Error factor of Le Chatelier's rule for unequal limit temperatures

A blend of fuel gases enters air. Le Chatelier's rule predicts the lower flammability limit of the blend from the limits of its components. This guide derives the factor by which that prediction misses when the components reach their limits at different flame temperatures. At each "Predict", cover the lines below it and write your answer first.

1. Conventions and premises

Composition. The fuel blend contains mole fraction yᵢ of fuel i, with Σ yᵢ = 1. The sums run over all fuels in the blend. The total fuel mole fraction in the fuel–air mixture is x, so fuel i has mole fraction x yᵢ there.

Limits. Lᵢ is the lower limit of fuel i alone in air, and Lₘ is the lower limit of the blend. Both are mole fractions of total fuel in the fuel–air mixture, at the same initial temperature and pressure.

Rule. Le Chatelier's value for the blend is called Λ and is defined by

1/Λ = Σ yᵢ/Lᵢ.

Error factor. E = Lₘ/Λ. The rule is exact when E = 1.

Premise A. The gases are ideal, oxygen is in excess, and each fuel burns completely to gaseous products. One mole of fuel i releases the heat Qᵢ > 0 at the initial temperature.

Premise B. Combustion is adiabatic at constant pressure, and changes of kinetic energy are left out. The heat released then equals the heat that warms the product gas.

Premise C. The fuels are dilute: the product gas formed from one mole of starting mixture has the constant heat capacity C of one mole of air. Section 7 removes the dilute part of this premise.

Premise D. A flame propagates when the adiabatic temperature rise reaches a limit value. This value is Dᵢ > 0 for fuel i alone and Dₘ > 0 for the blend. Dₘ is a separate input, which may depend on the blend's composition.

2. What a single limit reveals

Predict: the limit Lᵢ and the limit rise Dᵢ are known. Which property of fuel i follows from them?

The answer is its heat of combustion in units of C. One mole of mixture at the limit contains Lᵢ moles of fuel and releases the heat LᵢQᵢ. Warming the product gas by Dᵢ takes the heat C Dᵢ. Premise B equates the two:

LᵢQᵢ = C Dᵢ, hence Qᵢ/C = Dᵢ/Lᵢ.

3. The temperature rise of the blend

Predict: how does the temperature rise of the blend depend on x?

One mole of mixture contains x yᵢ moles of fuel i, so the released heat is x Σ yᵢQᵢ. Division by C gives the rise

Δ(x) = x Σ yᵢQᵢ/C.

Inserting Qᵢ/C = Dᵢ/Lᵢ from section 2 gives

Δ(x) = x B, with B = Σ yᵢDᵢ/Lᵢ.

The rise is proportional to x. Since B is positive, it crosses the value Dₘ once.

4. The limit of the blend and the error factor

By premise D the crossing is the lower limit. Setting Δ(Lₘ) = Dₘ gives

Lₘ = Dₘ/B.

Predict: divide this by Λ. Does C survive?

With S = Σ yᵢ/Lᵢ, the rule reads Λ = 1/S. Therefore

E = Lₘ/Λ = Dₘ S/B,

or, written out,

E = Dₘ [Σ yᵢ/Lᵢ] / [Σ yᵢDᵢ/Lᵢ].

The heat capacity has cancelled, because the single-fuel limits and the blend limit use the same C.

5. The mean hidden in the formula

Predict: B/S has the unit of a temperature. What kind of average is it?

Define the weights

wᵢ = (yᵢ/Lᵢ)/S.

They are not negative, and their sum is S/S = 1. Hence

B/S = Σ wᵢDᵢ = ⟨D⟩

is the mean of the limit rises with weights proportional to yᵢ/Lᵢ. The error factor becomes

E = Dₘ/⟨D⟩.

The weights have a direct meaning. At x = Λ, fuel i has mole fraction yᵢΛ = yᵢ/S. Divided by its own limit Lᵢ, this is wᵢ. Each fuel thus contributes the fraction wᵢ of its own limit concentration and the part wᵢDᵢ of the temperature rise. The total rise at Le Chatelier's composition is

Δ(Λ) = ΛB = B/S = ⟨D⟩.

The rule therefore stops at the rise ⟨D⟩, while the flame requires the rise Dₘ. Their ratio is the error factor.

It follows that E = 1 if and only if Dₘ = ⟨D⟩. Two special cases check the formula:

• For a single fuel, y₁ = 1, Dₘ = D₁ and ⟨D⟩ = D₁. Then E = 1.
• If every Dᵢ equals the same D, then ⟨D⟩ = D. The rule is exact if Dₘ is also D, and it misses by the factor Dₘ/D otherwise.

6. The direction of the error

Predict: if Dₘ is below ⟨D⟩, does the rule put the limit too high or too low?

Then E < 1 and Lₘ < Λ, so the rule puts the limit too high. A mixture with Lₘ < x < Λ passes the rule, although its temperature rise exceeds Dₘ. If Dₘ is above ⟨D⟩, then Lₘ > Λ and the rule puts the limit too low.

The relative error of the rule's value, referred to Lₘ, is

(Λ − Lₘ)/Lₘ = 1/E − 1.

Suppose that Dₘ lies between the smallest and the largest Dᵢ. Dividing these bounds by the positive ⟨D⟩ gives

D_min/⟨D⟩ ≤ E ≤ D_max/⟨D⟩.

Predict: would the simple mole-fraction mean M = Σ yᵢDᵢ, used for Dₘ, make the rule exact?

Take two fuels. Since y₁ + y₂ = 1 and w₁ + w₂ = 1,

M − ⟨D⟩ = (y₂ − w₂)(D₂ − D₁).

The first bracket is

y₂ − w₂ = y₂(S − 1/L₂)/S.

Inserting S = y₁/L₁ + y₂/L₂ and 1 − y₂ = y₁ gives S − 1/L₂ = y₁(1/L₁ − 1/L₂). Therefore

M − ⟨D⟩ = y₁y₂(D₂ − D₁)(1/L₁ − 1/L₂)/S.

With both fuels present, this vanishes if and only if D₁ = D₂ or L₁ = L₂. If fuel 2 has both the higher limit and the higher limit rise, M exceeds ⟨D⟩. The choice Dₘ = M then gives E > 1.

7. Removing the dilute premise

Now let the fuel change the heat capacity of the product gas. Heat capacities remain independent of temperature. One mole of starting mixture contains 1 − x moles of air. Burning one mole of fuel i consumes νᵢ moles of oxygen, with molar heat capacity c, and forms products with total heat capacity kᵢ. The product gas then has the heat capacity

(1 − x)C + x Σ yᵢ(kᵢ − νᵢc) = C(1 + x b),

where

bᵢ = (kᵢ − νᵢc)/C − 1 and b = Σ yᵢbᵢ.

Predict: what replaces Qᵢ/C = Dᵢ/Lᵢ?

The single-fuel balance is LᵢQᵢ = C Dᵢ(1 + Lᵢbᵢ), so

Qᵢ/C = Dᵢ(1/Lᵢ + bᵢ).

The temperature rise of the blend is

Δ(x) = x q/(1 + x b), with q = Σ yᵢQᵢ/C.

Its derivative q/(1 + x b)² is positive, so there is still at most one crossing. At the limit,

Lₘ Σ yᵢDᵢ(1/Lᵢ + bᵢ) = Dₘ(1 + Lₘb).

Collecting the terms in Lₘ gives

Lₘ(B + K) = Dₘ, with K = Σ yᵢbᵢ(Dᵢ − Dₘ).

For B + K > 0 and a resulting Lₘ no greater than 1, the error factor is

E = Dₘ S/(B + K).

Predict: when does the correction K vanish whatever the values of bᵢ?

It vanishes when every fuel in the blend has Dᵢ = Dₘ. In that case B = DₘS and E = 1, so Le Chatelier's rule holds without the dilute premise.

For unequal rises, E = 1 requires DₘS = B + K. Moving the Dₘ terms to one side gives

Dₘ = [Σ yᵢ(1/Lᵢ + bᵢ)Dᵢ] / [Σ yᵢ(1/Lᵢ + bᵢ)].

This is again a weighted mean. Its weights are not negative, because 1 + Lᵢbᵢ is a ratio of heat capacities and hence positive. For bᵢ = 0 it returns to ⟨D⟩.

8. Numerical illustration: hydrogen and ammonia in nitride tool exhaust

Consider a model exhaust in which hydrogen (fuel 1) and ammonia (fuel 2) enter air. Purge nitrogen is left out of the model. The fuel blend has y₁ = 0.3 and y₂ = 0.70. The following parameters are assumed, so the results belong to the model:

L₁ = 0.04, L₂ = 0.15
D₁ = 300 K, D₂ = 1400 K, Dₘ = 600 K
oxygen mole fraction of air: 0.21

First check the oxygen. The reactions are

H₂ + ½ O₂ → H₂O
NH₃ + ¾ O₂ → ½ N₂ + 3/2 H₂O.

At L₂, ammonia needs 0.113 mole of oxygen per mole of mixture, and 0.178 mole is present. Hydrogen at L₁ and the blend at Λ also have oxygen in excess.

Predict: hydrogen is the smaller part of the blend by moles. Does it also have the smaller weight in ⟨D⟩?

The sums and weights are

S = 12.2
B = 8780 K
w₁ = 0.616, w₂ = 0.384.

Hydrogen has the larger weight, because its assumed limit is lower. The mean and the two limits are

⟨D⟩ = B/S = 722 K
Λ = 1/S = 0.0822
Lₘ = Dₘ/B = 0.0683.

The error factor is

E = Dₘ/⟨D⟩ = 0.831.

The rule puts the limit too high by 20.3 % of Lₘ. If Dₘ were free to lie anywhere between D₁ and D₂, E could range from 0.416 to 1.94.

The limit rise Dₘ of the blend is plotted against the hydrogen fraction y₁ for the dilute model, with L₁ = 0.04, L₂ = 0.15, D₁ = 300 K and D₂ = 1400 K held fixed. On the curve ⟨D⟩ the rule is exact; above it the rule puts the limit too low, and below it, where the model exhaust lies, too high. The mole-fraction mean M runs above ⟨D⟩ for every blend of the two fuels and meets it only at the pure fuels.

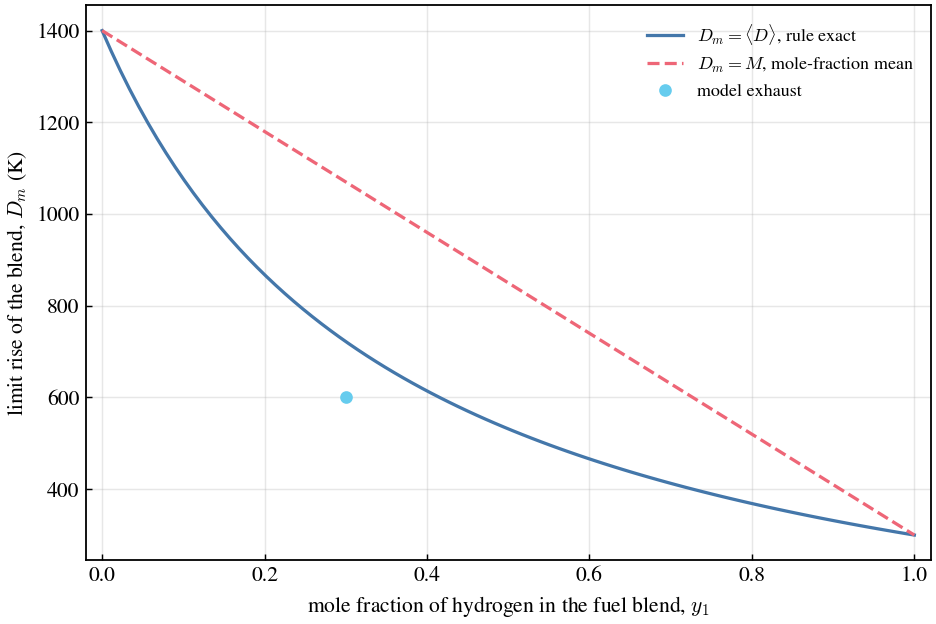

A mixture with total fuel fraction x = 0.075 shows the consequence. It lies below Λ and passes the rule. Its temperature rise xB = 659 K exceeds Dₘ, so the model predicts a propagating flame.

The same error appears in the dilution air. With a moles of air per mole of fuel, x = 1/(1 + a), so reaching a limit L takes a = 1/L − 1. The rule gives a = 11.2, whereas the model gives a = 13.6. To stay below the model's limit, the air supply must exceed the second value.

Finally, include the change in the heat capacity of the product gas, with assumed coefficients b₁ = −0.3 and b₂ = 0.6. Then

K = 363 K
Lₘ = Dₘ/(B + K) = 0.0656
E = 0.798.

For these parameters the correction lowers the blend limit by a further 3.97 % of its dilute value. Le Chatelier's value remains above the model's limit.